Dear colleague,

In Spaepen's negentropic model with constant fusion entropies, the undercooling at which bcc and fcc crystals have equal homogeneous nucleation barriers in an Fe–Ni melt follows from two melting temperatures, two fusion entropies and two interface coefficients. The six problems below derive this undercooling.

I use these conventions throughout. The alloy is treated as one component: crystal and melt have the same fixed composition. $T_0$ is the temperature at which crystal and melt of that composition have equal Gibbs energy. Lower-case $h$, $s$, $g$ and $v$ are enthalpy, entropy, Gibbs energy and volume per atom; the indexes S and L mean crystal and liquid. $\Delta S_{\mathrm f}=N_A(s_L-s_S)>0$ is the molar entropy of fusion, and $V_m=N_Av$ is the molar volume. Pressure is fixed.

## Problem 1. Where does the tension come from?

A flat crystal face of area $A$ meets its melt. Three premises define the model:

- The volume per atom is $v$ in the crystal, in the melt and in the layers between them.
- The enthalpy per atom jumps from $h_S$ to $h_L$ at the last crystal plane, so the first liquid layer already has $h_L$.
- The entropy per atom in liquid layer $i$, which holds $N_i$ atoms, is $s_i$, and it reaches $s_L$ some layers out.

Find the interfacial tension $\gamma$. Show also why the enthalpy must differ between the two phases.

**Solution.** At $T_0$ the two Gibbs energies are equal, so $h_L-h_S=T_0(s_L-s_S)>0$. The enthalpy therefore differs between the two phases. The premise is that this difference is taken up in one step, with no excess on either side.

Place the dividing surface at the step. Let $N_S$ atoms lie on the crystal side and $N_L$ on the liquid side, the layers included. The total Gibbs energy is

$$G=N_Sg_S+\sum_i N_i(h_L-Ts_i)+\Big(N_L-\sum_iN_i\Big)(h_L-Ts_L).$$

Subtract the bulk values $N_Sg_S+N_Lg_L$, where $g_L=h_L-Ts_L$. The enthalpies cancel, and what remains is $\gamma A$:

$$\gamma=\frac{T}{A}\sum_i N_i\,(s_L-s_i).$$

The tension is $T$ times the entropy that the liquid layers lack, per unit area.

Below $T_0$ the position of the dividing surface matters. Shifting it by $\delta$ into the liquid moves $A\delta/v$ atoms to the crystal's account and raises $\gamma$ by $(g_L-g_S)\delta/v$. This shift vanishes at $T_0$ alone, so for an undercooled melt $\gamma$ refers to the surface at the enthalpy step.

## Problem 2. How dense can a polytetrahedral layer be?

Take the close-packed (111) plane of an fcc crystal, with atoms a distance $d$ apart. Atoms of the first liquid layer sit in the pockets between three plane atoms, so that each completes a tetrahedron. No two atoms may be closer than $d$. To keep the packing polytetrahedral, no regular octahedron may form. Let $\nu_1$ be the number of layer atoms per plane atom. Find an upper bound on $\nu_1$.

**Solution.** There are two pockets per plane atom. They form a honeycomb in which each pocket has three neighbours at distance $d/\sqrt3$. This is less than $d$, so every neighbour of a filled pocket is empty.

Now look at an empty pocket whose three neighbours are all filled. The layer atoms lie at height $\sqrt{2/3}\,d$ above the plane. Each of the three is at horizontal distance $d/\sqrt3$ from two of the plane atoms around the empty pocket, hence at distance

$$\sqrt{\tfrac13+\tfrac23}\;d=d .$$

From the third plane atom it is $\sqrt{\tfrac43+\tfrac23}\,d=\sqrt2\,d$ away. The three layer atoms are also $d$ apart from each other. These six atoms form a regular octahedron, which is forbidden. An empty pocket thus has at most two filled neighbours.

Count the links between filled and empty pockets, per plane atom. The filled pockets supply $3\nu_1$ links. The $2-\nu_1$ empty ones accept at most two each:

$$3\nu_1\le 2(2-\nu_1)\quad\Rightarrow\quad \nu_1\le\tfrac45 .$$

A further crystal plane would have $\nu_1=1$. The polytetrahedral rule therefore excludes the continuation of the crystal. By the equal-density premise this layer occupies the volume $\nu_1v$ per plane atom, so its share of the thickness is $\nu_1$ times the crystal's plane spacing.

## Problem 3. From layers to the coefficient $\alpha$

Let $A_0$ be the area per atom in the crystal plane and $\nu_i$ the number of atoms in layer $i$ per plane atom. Define the total deficit in units of the fusion entropy,

$$w=\sum_i\nu_i\,\frac{s_L-s_i}{s_L-s_S}.$$

Write $\gamma$ in molar quantities. Then find what the coefficients of the model say about $w$ for fcc (111) and bcc (110).

**Solution.** Problem 1 gives $\gamma=Tw\,\Delta S_{\mathrm f}/(N_AA_0)$. Insert $v^{2/3}=(V_m/N_A)^{2/3}$ above and below:

$$\boxed{\;\gamma(T)=\alpha\,\frac{\Delta S_{\mathrm f}\,T}{N_A^{1/3}V_m^{2/3}},\qquad \alpha=w\,\frac{v^{2/3}}{A_0}\;}$$

The geometric factor $v^{2/3}/A_0$ follows from the lattices.

- In fcc, $v=d^3/\sqrt2$ and $A_0=\sqrt3\,d^2/2$, so the factor is $2^{2/3}/\sqrt3=$ 0.916.
- In bcc with cube edge $a$, $v=a^3/2$ and $A_0=a^2/\sqrt2$, so the factor is $2^{-1/6}=$ 0.891.

The layer entropies themselves are not derived here. I take the model's coefficients as assumed parameters: $\alpha=$ 0.86 for fcc and $\alpha=$ 0.71 for bcc. They correspond to $w=$ 0.938 and $w=$ 0.797. In both cases the total deficit is less than that of one full plane of atoms ($\nu_1=1$) with the crystal's entropy, for which $w=1$.

For fcc, Problem 2 adds a consequence. Suppose that the phases and layers differ in configurational entropy alone, and that the crystal has none. Then $s_i\ge s_S$, and a single deficient layer gives $w\le\nu_1\le\tfrac45$. The fcc value of $w$ is larger than this, so under these premises at least two liquid layers must lack entropy.

## Problem 4. The sign of $d\gamma/dT$

Keep $\alpha$ and $V_m$ constant. When does $\gamma$ rise with temperature?

**Solution.** At constant pressure, $T\,d\Delta S_{\mathrm f}/dT=\Delta C_p$, the molar heat capacity of the liquid minus that of the crystal. The product rule gives

$$\frac{d\gamma}{dT}=\frac{\alpha}{N_A^{1/3}V_m^{2/3}}\,\big(\Delta S_{\mathrm f}+\Delta C_p\big).$$

The slope is positive if $\Delta S_{\mathrm f}+\Delta C_p>0$. From here on I set $\Delta C_p=0$. Then $\Delta S_{\mathrm f}$ is constant, $\gamma$ is proportional to $T$, and the slope is $\gamma/T>0$. Undercooling the melt lowers the tension, because the same missing entropy is multiplied by a smaller $T$.

## Problem 5. The nucleation barrier

A spherical crystal of radius $r$, measured to the enthalpy step, forms in the undercooled melt. Its tension is isotropic, independent of $r$, and given by the boxed formula. Find the barrier $W^*$ in units of $k_BT$.

**Solution.** Since $d(G_L-G_S)/dT=-\Delta S_{\mathrm f}$ for molar Gibbs energies, and the difference vanishes at $T_0$, the driving force per volume is

$$\Delta g_V=\frac{\Delta S_{\mathrm f}\,(T_0-T)}{V_m}.$$

The work of forming the crystal is $W(r)=4\pi r^2\gamma-\tfrac43\pi r^3\Delta g_V$. Its maximum lies at $r^*=2\gamma/\Delta g_V$ and has the height

$$W^*=\frac{16\pi}{3}\,\frac{\gamma^3}{\Delta g_V^2}.$$

Now insert $\gamma$. Its cube contains $1/(N_AV_m^2)$, and $1/\Delta g_V^2$ contains $V_m^2$, so the molar volume drops out. With $R=N_Ak_B$,

$$\frac{W^*}{k_BT}=\frac{16\pi}{3}\,\alpha^3\,\frac{\Delta S_{\mathrm f}}{R}\left(\frac{T}{T_0-T}\right)^2 .$$

The coefficient $\alpha$ enters as a cube and the fusion entropy to the first power. This is how a modest difference in $\alpha$ gains its weight in phase selection.

## Problem 6. bcc or fcc in undercooled Fe–Ni?

Consider a model Fe–Ni melt whose stable crystal is fcc. Index F stands for fcc and B for bcc. The assumed parameters are:

| Quantity | fcc | bcc |
|---|---|---|
| melting temperature $T_0$ (K) | 1750 | 1700 |
| fusion entropy $\Delta S_{\mathrm f}$ (J mol⁻¹ K⁻¹) | 9 | 8 |
| coefficient $\alpha$ | 0.86 | 0.71 |

The assumed molar volume is 7.5 cm³/mol for the melt and both crystals. Below which temperature does bcc have the lower barrier?

**Solution.** First check that fcc is the stable solid. The molar Gibbs energy of bcc minus that of fcc is $S_F(T_F-T)-S_B(T_B-T)$. With $S_F>S_B$ and $T_F>T_B$ it is positive for all $T<T_B$. Any preference for bcc must therefore come from its interface.

For $T<T_B$, compare the two barriers of Problem 5. The common factor $16\pi T^2/(3R)$ cancels, and bcc has the lower barrier if

$$\frac{\alpha_B^3S_B}{(T_B-T)^2}<\frac{\alpha_F^3S_F}{(T_F-T)^2}.$$

Both temperature differences are positive, so take the root and define

$$q=\sqrt{\frac{\alpha_B^3S_B}{\alpha_F^3S_F}} .$$

The condition becomes $T_B-T>q\,(T_F-T)$. If $q\ge1$ it cannot be met, since $T_B<T_F$. If $q<1$, it holds once the undercooling below the fcc melting temperature exceeds

$$\boxed{\;T_F-T_\times=\frac{T_F-T_B}{1-q}\;}$$

provided that $T_\times$ is positive, which requires $T_B>qT_F$.

For the model melt $q=$ 0.707. The crossing lies at an undercooling of 171 K, that is, at $T_\times=$ 1579 K. On either side of it the model gives:

| Undercooling below $T_F$ (K) | $\gamma_F$ (mJ/m²) | $\gamma_B$ (mJ/m²) | $W_F^*/k_BT$ | $W_B^*/k_BT$ |
|---|---|---|---|---|
| 100 | 395 | 290 | 3140 | 6280 |
| 300 | 347 | 255 | 269 | 194 |

At the smaller undercooling fcc has the lower barrier, because bcc is then much closer to its own melting temperature. At the larger one the order is reversed. If both phases have the same kinetic prefactor, their nucleation rates obey $J_B/J_F=\exp[(W_F^*-W_B^*)/k_BT]$. At the larger undercooling $\log_{10}(J_B/J_F)$ is 32.7.

The barrier $W^*/k_BT$ of each crystal is plotted on a logarithmic scale against the undercooling below $T_F$, with the melting temperatures, fusion entropies and coefficients $\alpha$ of the model melt held fixed. Both barriers fall as the undercooling grows, but the bcc barrier falls more steeply and drops below the fcc one at 171 K.

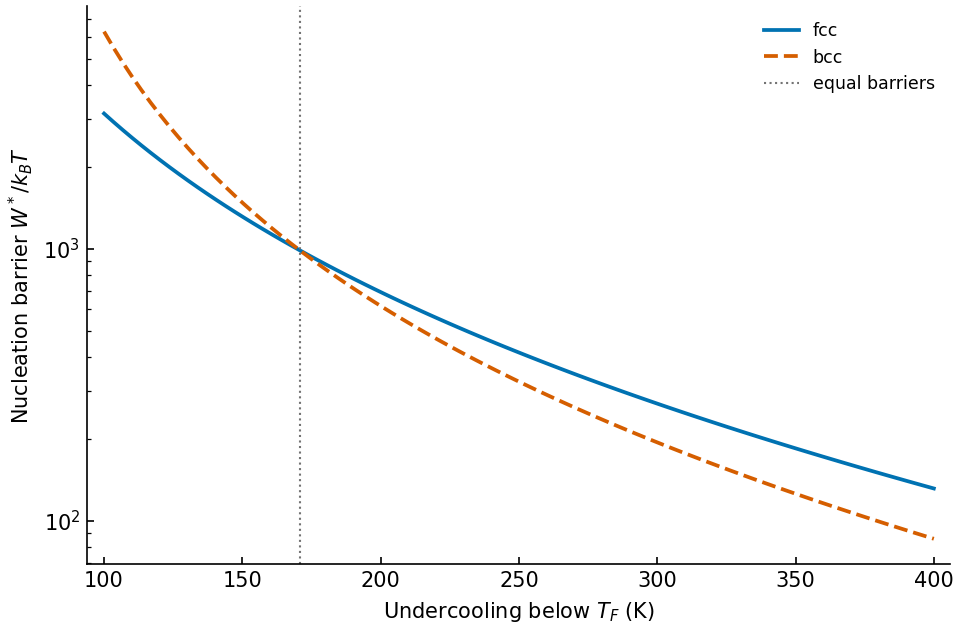

Three consequences bear on how you would read an experiment.

1. **Unequal coefficients shift the crossing.** With $\alpha_B=\alpha_F$, the same formula would put the crossing at an undercooling of 874 K instead of 171 K. The remaining preference for bcc would then come from its smaller fusion entropy.

2. **The positive slope of $\gamma$ does not move the crossing.** Both tensions are proportional to $T$, so their ratio is constant. The slope does lower both barriers. Had you frozen each tension at its value at $T_F$, both barriers at the larger undercooling would come out too high by the factor $(T_F/T)^3=$ 1.76.

3. **A shared nucleation site does not move it either.** If a foreign surface multiplies both barriers by the same positive factor, the inequality between them is unchanged. A site that favours one crystal structure multiplies them by different factors $f_B$ and $f_F$. The boxed condition then holds with $q$ replaced by $q\sqrt{f_B/f_F}$.